Oxygen in a trough: the isotherm of an adsorbate chain

Conventions. Site i holds nᵢ = 0 or 1 adsorbed atoms. An atom with empty neighbouring sites has energy ε, and each pair of atoms on adjacent sites adds w, so w > 0 is repulsion. Both energies are finite and independent of temperature. The chemical potential μ is per atom and has the same energy zero as ε. The coverage θ is the mean of nᵢ, k is Boltzmann's constant, and T > 0.

PROBLEM 1. Close a trough of N equivalent sites into a ring. Write its grand partition function Ξ as the trace of a matrix power, and find the eigenvalues.

Solution

Lecturer: What is the weight of one configuration?

Student: exp(−K/kT), with K = Σ [w nᵢnᵢ₊₁ + (ε − μ)nᵢ]. But the pair term ties every site to the next. I can't sum the sites separately.

Lecturer: You can sum them in sequence. Give half of each site term to the bond on its left and half to the bond on its right. The weight is then a product of bond factors. With z = exp((μ − ε)/kT) and y = exp(−w/kT), the factors form the matrix

M = [ 1, √z ; √z, zy ],

where the rows are for nᵢ = 0, 1 and the columns for nᵢ₊₁ = 0, 1. Summing over a shared site is matrix multiplication, so Ξ = Tr Mᴺ = λ₊ᴺ + λ₋ᴺ.

Student: I want to see that on something I can count.

Lecturer: Take four sites. Of the six ways to place two atoms, four make a neighbour pair and two do not. Three atoms make two pairs, and four atoms make four. Counting gives

Ξ = 1 + 4z + (2 + 4y)z² + 4y²z³ + y⁴z⁴,

and Tr M⁴ gives the same polynomial. Now the eigenvalues. The trace is 1 + zy and the determinant is zy − z, so

λ± = ½[1 + zy ± √((1 − zy)² + 4z)].

Define x = (μ − ε − w)/(2kT) and a = exp(w/kT). Then zy = exp(2x) and z = a exp(2x). Taking out a factor exp(x) leaves

λ± = exp(x) [cosh x ± R], with R = √(sinh²x + a).

Student: A trough has two ends. You closed it into a ring.

Lecturer: For open ends, Ξ = uᵀMᴺ⁻¹u with u = (1, √z). In terms of the eigenvectors this is c₊λ₊ᴺ⁻¹ + c₋λ₋ᴺ⁻¹. All entries of M are positive, so by Perron's theorem the eigenvector of λ₊ can be chosen with positive components. Its overlap with u is then nonzero, and c₊ > 0. Also, λ₊ + λ₋ > 0 and λ₊ > λ₋, so |λ₋| < λ₊. For ring and open row alike, (ln Ξ)/N tends to ln λ₊ as N → ∞.

PROBLEM 2. Find the coverage of the long chain.

Solution

Student: θ = (kT/N) ∂ln Ξ/∂μ. You'll now put ln λ₊ in place of (ln Ξ)/N. Why may the limit pass through the derivative?

Lecturer: The second derivative of ln Ξ with respect to μ is the variance of the number of atoms divided by (kT)². It is not negative, so (ln Ξ)/N is convex in μ. When convex functions converge to a differentiable limit, their derivatives converge to the derivative of that limit. Here the limit is ln λ₊, which is differentiable because R > 0.

Student: Then at fixed T we have dμ = 2kT dx, so θ = ½ d(ln λ₊)/dx. I get

d(ln λ₊)/dx = 1 + [sinh x + sinh x cosh x/R]/(cosh x + R).

Lecturer: Take sinh x/R out of the bracket. What remains is R + cosh x, which cancels the denominator. Therefore

θ = ½ [1 + sinh x/√(sinh²x + exp(w/kT))].

Student: With w = 0 it had better be Langmuir's isotherm.

Lecturer: Then the root is cosh x, and θ = ½(1 + tanh x) = 1/(1 + exp((ε − μ)/kT)), which is Langmuir's form. For any w, changing x to −x changes θ to 1 − θ, so half coverage lies at μ = ε + w.

PROBLEM 3. Replace each neighbour's occupation by its mean θ. Compare the slope dμ/dθ at half coverage with that of the chain.

Solution

Student: This is where I object. The mean-field grand potential per site is

wθ² + (ε − μ)θ + kT[θ ln θ + (1 − θ) ln(1 − θ)].

Setting its derivative to zero gives μ = ε + 2wθ + kT ln(θ/(1 − θ)). At θ = ½ the slope is 4kT + 2w. For attraction with w < −2kT it is negative. That's an instability, so the layer must split into dense and dilute phases.

Lecturer: Test the same slope on the chain isotherm. Differentiating sinh x/R gives

dθ/dx = a cosh x/(2R³).

This is positive at every x. At x = 0, R = √a, so dθ/dx = ½ exp(−w/2kT), and

dμ/dθ = 4kT exp(w/2kT) at θ = ½.

Student: Positive for either sign of w. So where did my 4kT + 2w come from?

Lecturer: Expand the exponential: 4kT(1 + w/2kT + …). Your expression is the part up to first order in w. Its change of sign comes from cutting off the series, and the full sum has no such change.

Coverage θ is varied here at fixed attraction w = −4kT, and μ is measured from its half-coverage value ε + w in units of kT. The mean-field curve falls over a middle range of θ, while the chain's curve rises throughout.

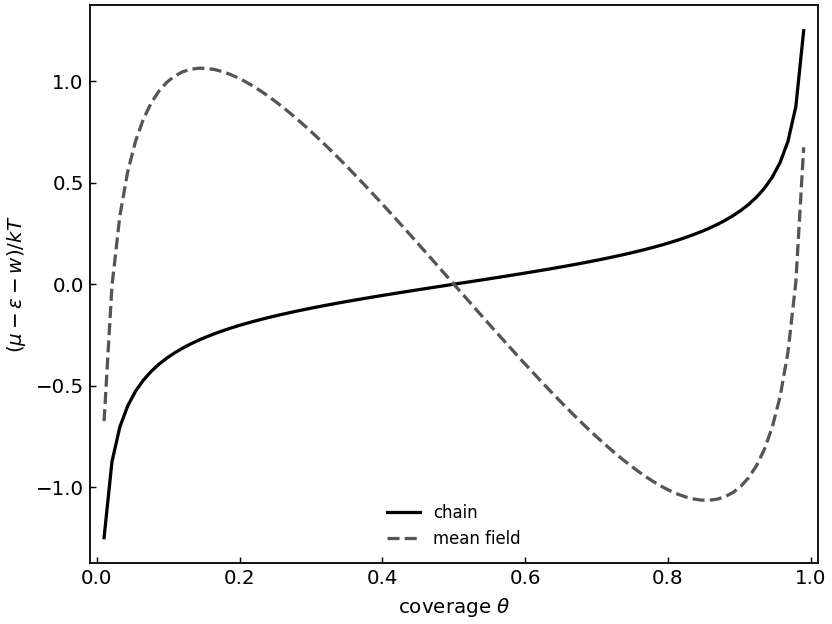

PROBLEM 4. Show that the chain has no phase transition at T > 0, and extend the proof to interactions of any finite range. A phase transition here means a point where the limit of (ln Ξ)/N is not analytic in μ or T.

Solution

Lecturer: For real μ and T > 0, x and a are analytic functions of μ and T. The quantity under the root is at least a, which is positive, and cosh x + R is positive too. Hence ln λ₊ is analytic, and so is θ.

Student: But take strong attraction and cool it. The isotherm turns into a step. How is that not a transition?

Lecturer: By Problem 3 its slope at half coverage is dθ/dμ = exp(−w/2kT)/(4kT). For w < 0 this grows without bound as T → 0, yet it is finite at each T > 0. The step belongs to the limit T = 0.

Student: Fine, but you've used a formula for nearest neighbours. If second neighbours interact as well, that formula is gone.

Lecturer: Then we need an argument without it. Let the interactions be finite and reach at most r sites. Cut the chain into blocks of r sites. A block interacts with itself and with the two blocks beside it. The block matrix has 2ʳ rows, and each entry is the exponential of a finite number, hence positive.

Perron's theorem gives a largest eigenvalue Λ that is positive, simple and greater in modulus than all the others. So ln Ξ per block tends to ln Λ. Now Λ is a simple root of a characteristic polynomial whose coefficients are analytic in μ and T. By the implicit function theorem Λ is analytic as well, and since Λ > 0, so is ln Λ.

Student: So the finite range keeps the matrix finite, and the finite energies keep its entries positive.

Lecturer: Those are the two premises the proof uses.

PROBLEM 5. Oxygen atoms occupy the troughs of a model (110) metal surface. The troughs are long and isolated: atoms in different troughs do not interact. The surface is in equilibrium with ideal O₂ gas at 600 K, and the assumed neighbour repulsion is w = 0.05 eV.
(a) By what factor must the O₂ pressure rise to take θ from ¼ to ¾?
(b) At half coverage, how far does the alternation of filled and empty sites persist?

Solution to (a)

Student: You haven't given me ε. I can't place the isotherm on a pressure axis.

Lecturer: A ratio doesn't need it. Put m = 2θ − 1 and solve the isotherm for x:

sinh x = m exp(w/2kT)/√(1 − m²).

The two coverages have m = −½ and m = +½, so x = ∓X with X = arsinh(exp(w/2kT)/√3). The chemical potential must rise by 2kT · 2X = 4kT X, and ε has dropped out.

Student: And that equals kT ln(p₂/p₁).

Lecturer: For a gas of atoms it would. Here one molecule supplies two atoms, so μ = ½μ(O₂), and the rise is ½kT ln(p₂/p₁). Hence

p₂/p₁ = exp(8X).

With w/kT = 0.967, the factor is 800. Without repulsion X = ½ ln 3, and the factor would be 3⁴ = 81.

Student: My mean-field formula would have been quicker.

Lecturer: It gives a rise in μ of 2kT ln 3 + w, and so a pressure factor of 3⁴ exp(2w/kT) = 560. For this model that is below the chain's value.

Solution to (b)

Student: With repulsion, the atoms should avoid each other and fill every second site. Surely that is an ordered phase.

Lecturer: Let's calculate the correlation. At half coverage x = 0, so M = [ 1, √a ; √a, 1 ]. Its eigenvectors are (1, 1)/√2 and (1, −1)/√2, with eigenvalues 1 + √a and 1 − √a. Let σᵢ = 2nᵢ − 1, which is +1 on a filled site and −1 on an empty one. As a diagonal matrix, σ turns each eigenvector into the other, up to sign. In the long chain, sites r apart therefore have

⟨σ₀σᵣ⟩ = (λ₋/λ₊)ʳ = [−tanh(w/4kT)]ʳ.

The sign alternates, as you expected, but the size decays exponentially. It is 0.237 for adjacent sites and 0.00316 for sites four apart.

Student: What does that mean for one oxygen atom?

Lecturer: The chance that two adjacent sites are both filled is (1 + ⟨σ₀σ₁⟩)/4. Divide by θ = ½ to get the chance that the site to the right of an atom is filled:

½[1 − tanh(w/4kT)] = 1/(1 + exp(w/2kT)) = 0.381.

Random placement would give ½. The repulsion thins out neighbour pairs, but the correlation tends to zero with distance, so the trough has short-range alternation without long-range order.